FLUSHING A DEAD LEG BY DIFFUSION: THE TWO-CELL MODEL

1. Result and premises

A recess of length L is closed at one end and opens to clean flowing water at the other. A uniform initial filling with a dissolved species of diffusion coefficient D leaves the retained fraction

F(t) = Σ(n=0..∞) 8/[(2n+1)²π²] · exp[−(2n+1)²π²Dt/(4L²)].

Its slowest decay time is

τ = 4L²/(π²D).

Two well-mixed cells suffice to show a slow exponential, a faster one, and the rule that links their weights to their rates.

Premises:
– The cross-section is constant. The coordinate x runs from the closed end, x = 0, to the mouth, x = L.
– Water inside the recess is at rest. Transport is by diffusion with constant D.
– The species is conserved: no reaction, no uptake or release by the walls.
– At t = 0 the concentration is c₀ throughout the recess.
– For t > 0 the flowing water holds the mouth plane at zero concentration.

Numerical case: boric acid in a fitting recess with L = 1 cm. The acid is treated as one dissolved species with an assumed D = 0.001 mm²/s. All times below belong to this model.

2. Two cells

Cut the recess into two cells of length h = L/2. Cell 1 touches the closed end, cell 2 the mouth. Let c₁ and c₂ be their concentrations, assigned to the cell centres.

Fluxes per unit area, positive towards the mouth:
– closed end: 0
– cell 1 to cell 2, centre distance h: D(c₁ − c₂)/h
– cell 2 to mouth, distance h/2: 2Dc₂/h

Divide each balance by h and set k = D/h² = 4D/L²:

dc₁/dt = −k(c₁ − c₂)
dc₂/dt = k(c₁ − c₂) − 2kc₂ = kc₁ − 3kc₂

The factor 2 in the last loss term comes from the half-length path to the mouth.

In matrix form dc/dt = −kMc, with rows of M equal to (1, −1) and (−1, 3).

3. Closed solution

Insert c = v exp(−μkt). The condition on μ is

(1 − μ)(3 − μ) − 1 = μ² − 4μ + 2 = 0,

so μ = 2 ∓ √2.

The first row gives v₂ = (1 − μ)v₁. Hence:
– slow mode: μ = 2 − √2, v = (1, √2 − 1)
– fast mode: μ = 2 + √2, v = (1, −1 − √2)

Let a and b be the amplitudes of the slow and fast modes in units of c₀. The initial state (1, 1) requires

a + b = 1
a(√2 − 1) − b(√2 + 1) = 1

The second line is √2(a − b) − (a + b) = 1, so a − b = √2. Therefore a = (1 + √2)/2 and b = (1 − √2)/2.

With S = exp[−(2 − √2)kt] and Q = exp[−(2 + √2)kt]:

c₁/c₀ = [(1 + √2)S + (1 − √2)Q]/2
c₂/c₀ = (S + Q)/2

Retained fraction, the mean of the two:

F₂(t) = [(2 + √2)/4] S + [(2 − √2)/4] Q.

Slow and fast decay times:

τ₂ = 1/[(2 − √2)k] = (2 + √2)L²/(8D)
τ₂,fast = 1/[(2 + √2)k] = (2 − √2)L²/(8D)

Consequences:
– F₂(0) = 1, because the two weights add to 1.
– dc₁/dt = 0 at t = 0, because c₁ = c₂ there. The inner cell starts to empty after the outer one has fallen.
– When Q/S has decayed to zero, c₁/c₂ tends to 1 + √2. The inner cell's share of the remaining acid tends to (1 + √2)/(2 + √2) = 1/√2.
– Weight times rate is the same for both modes: (2 + √2)(2 − √2)k/4 = k/2 = 2D/L².

4. Numbers for the recess

Exchange rate: k = 4.00 × 10⁻⁵ s⁻¹.

Slow mode: weight 0.854, decay time 11.9 h.
Fast mode: weight 0.146, decay time 2.03 h.

The general statement gives τ = 11.3 h and a leading weight 8/π² = 0.811. Both the slow time and the slow weight of the two-cell model are larger by the same factor, 1.053. Section 6 derives that factor.

5. The general statement

The continuous concentration obeys

∂c/∂t = D ∂²c/∂x², with ∂c/∂x = 0 at x = 0 and c = 0 at x = L.

The product cos(qx) exp(−Dq²t) satisfies the equation and the closed-end condition. The mouth condition cos(qL) = 0 selects

qₙ = (2n+1)π/(2L), n = 0, 1, 2, …

The rates are λₙ = Dqₙ² = (2n+1)²π²D/(4L²). The smallest belongs to n = 0, and 1/λ₀ = 4L²/(π²D) = τ.

Weights take two integrals over the recess. The cosines are orthogonal, and each has squared integral L/2.

Amplitude of mode n in the uniform filling:
aₙ = (2/L) ∫₀ᴸ cos(qₙx) dx = 4(−1)ⁿ/[(2n+1)π]

Mean of mode n over the recess:
mₙ = (1/L) ∫₀ᴸ cos(qₙx) dx = 2(−1)ⁿ/[(2n+1)π]

Their product is the weight:
wₙ = aₙmₙ = 8/[(2n+1)²π²].

This gives the series of section 1. At t = 0 it equals 1, since Σ 1/(2n+1)² = π²/8.

Weight times rate is again the same for every mode:
wₙλₙ = 2D/L².

The two-cell model therefore carries this rule with its full value, including the factor 2.

6. From two cells to the continuum

Take N cells of length L/N and keep the same flux rules. The rate unit is now kN = DN²/L². Number the cells j = 1, …, N from the closed end. Try

vⱼ = cos[(j − ½)θ], θ = (2n+1)π/(2N), n = 0, …, N−1.

Inner cells: 2vⱼ − vⱼ₋₁ − vⱼ₊₁ = (2 − 2cos θ)vⱼ = 4 sin²(θ/2) vⱼ.
Closed end: the formula gives v₀ = v₁, which is zero flux.
Mouth: the formula gives vN₊₁ = −vN, so the flux term vN − vN₊₁ equals 2vN, which is the half-length path.

All rows are satisfied. The N rates are different, so the set of modes is complete:

λₙ(N) = (4DN²/L²) sin²[(2n+1)π/(4N)].

For the weights, use two finite sums:
Σⱼ vⱼ = sin(Nθ)/[2 sin(θ/2)] = (−1)ⁿ/[2 sin(θ/2)]
Σⱼ vⱼ² = N/2

Hence

wₙ(N) = (Σⱼ vⱼ)²/(N Σⱼ vⱼ²) = 1/{2N² sin²[(2n+1)π/(4N)]}.

The product wₙ(N)λₙ(N) is 2D/L² for every n and every N.

Limit: at fixed n, sin y/y → 1 turns λₙ(N) into (2n+1)²π²D/(4L²) and wₙ(N) into 8/[(2n+1)²π²].

The sum may be taken to the limit term by term. On 0 ≤ y ≤ π/2 one has sin y ≥ 2y/π, so wₙ(N) ≤ 2/(2n+1)². This bound is summable and does not depend on N, while each exponential is at most 1. Dominated convergence then gives FN(t) → F(t).

Ratio of slow times: with y = π/(4N),

τN/τ = w₀(N)/w₀ = (y/sin y)² = 1 + π²/(48N²) + …

The ratio exceeds 1 for every finite N, because sin y < y. A finite chain of cells has a slower last mode than the continuous recess.

N | slow time / h | slow weight | τN/τ
1 | 13.9 | 1 | 1.234
2 | 11.9 | 0.854 | 1.053
3 | 11.5 | 0.829 | 1.023
8 | 11.3 | 0.813 | 1.003
∞ | 11.3 | 0.811 | 1

One cell has a single exponential with weight 1. It cannot separate a slow mode from a faster remainder. Two is the smallest number of cells that can.

7. What agrees, and what differs

Identical in the two-cell and continuous models:
– times scale as L²/D
– the weights are positive and add to 1
– each weight times its rate is 2D/L²
– the slow mode has the same shape at the cell centres

The last point is a direct check. The continuous mode cos[πx/(2L)] at x = L/4 and x = 3L/4 has the values cos(π/8) and cos(3π/8). Their ratio is cos(3π/8)/cos(π/8) = tan(π/8) = √2 − 1, the two-cell value of v₂/v₁.

Different: the decay times, the individual weights and the number of modes.

To obtain τ itself with a single degree of freedom, take the continuous mode as the initial profile:

c(x, 0) = c₀ cos[πx/(2L)].

Then c(x, t) = c(x, 0) exp(−t/τ), and the retained fraction is exp(−t/τ) from the start. This one-mode model has the decay time 4L²/(π²D) without a discretisation factor. The uniform filling needs the further modes because its profile is not this cosine.

Retained fractions for the uniform filling:

t / h | two cells | full series
1 | 0.874 | 0.786
6 | 0.522 | 0.476
24 | 0.113 | 0.0961
48 | 0.0149 | 0.0114

At each listed time the two-cell model retains more.

The start shows the difference most plainly in the release rate. Since every wₙλₙ is 2D/L²,

−dF/dt = (2D/L²) Σₙ exp(−λₙt).

Two cells give 4D/L² at t = 0. In the continuum the number of terms is infinite and each tends to 1 as t → 0, so the rate grows without bound. The cause is the initial concentration step at the mouth plane, which the two-cell model spreads over the half-length h/2.

The full series drops steeply at the start, while the two-cell curve leaves 1 with a finite slope and stays above it. Both retained fractions are plotted against time for the uniform filling, with L = 1 cm and D = 0.001 mm²/s held fixed. The third curve, the slowest mode (8/π²) exp(−t/τ) alone, begins too low and merges with the full series within a few hours.

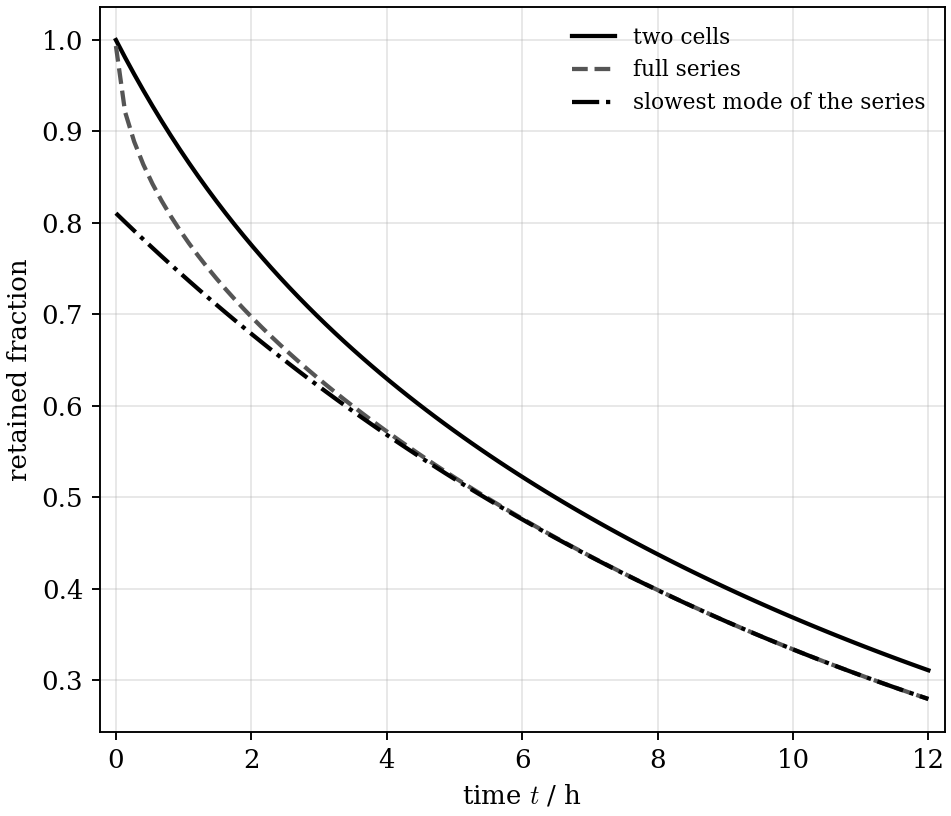

8. Mean exit time

With the mouth at zero concentration, F(t) is the probability that a molecule from the initial filling has not yet left. The mean exit time is the integral of F over all t, or Σ wₙ/λₙ.

Two cells: using 1/λ = wL²/(2D),
T₂ = [L²/(2D)] · [(2 + √2)² + (2 − √2)²]/16 = 3L²/(8D).

Continuum:
T = [32L²/(π⁴D)] Σ 1/(2n+1)⁴ = L²/(3D), since the sum is π⁴/96.

For the recess these are 10.4 h and 9.26 h. Their ratio is 9/8.

9. Time to a chosen residue

All terms of the series are positive, and for n ≥ 1 the rates are at least 9/τ. Therefore

0 < F(t) − (8/π²) exp(−t/τ) ≤ (1 − 8/π²) exp(−9t/τ).

At t = τ the right-hand side is 2.3 × 10⁻⁵. It decreases as t grows. For a residue f ≤ 8/(π²e) ≈ 0.298, the lower bound gives F(τ) > f, so the time t_f at which F = f is later than τ. Dropping the higher terms then gives

t_f ≈ τ ln[8/(π²f)].

For f = 0.01 this is 49.5 h. Solving F(t) = f with the series gives 49.5 h. The two-cell expression reaches the same residue at 52.7 h.

The time contains L² as a factor: doubling the recess depth at fixed D and f multiplies it by 4. Reducing f adds τ ln(f_old/f_new) in the leading-mode formula.

10. Problems with solutions

Problem 1. Solve the three-cell model for its slow time.

Solution. Section 6 gives μ = 4 sin²(π/12) = 2 − √3 in units of k₃ = 9D/L². Hence τ₃ = L²/[9(2 − √3)D] = (2 + √3)L²/(9D), or 11.5 h for the recess.

Problem 2. The residue must fall to f = 0.01 within 8 h. Which recess depth meets this, with the same assumed D?

Solution. Invert the leading-mode formula:
L_max = (π/2) √{Dt/ln[8/(π²f)]} = 4.02 mm.
Insertion in the full series returns the required residue.

Problem 3. The recess has cross-section A = 1 cm², and the stream has volume flow V̇ = 100 cm³/s. Find the rise Δc of the mixed stream concentration at t = τ, relative to c₀.

Solution. The initial amount is c₀AL, so the release per time is c₀AL(−dF/dt). Division by V̇ gives

Δc/c₀ = [2DA/(LV̇)] Σₙ exp[−(2n+1)²t/τ].

At t = τ this is 7.36 × 10⁻⁸. The geometry factor is A/L, because AL from the amount meets 1/L² from the rate.

Problem 4. In a made-up flushing record the release rate falls by a factor 4 during 24 h. Both readings lie in the range where the slowest mode alone remains. Find the effective recess depth for the assumed D.

Solution. A single exponential gives τ = Δt/ln g = 17.3 h. Then L = (π/2)√(Dτ) = 1.24 cm. The initial concentration and the cross-section cancel from the rate ratio.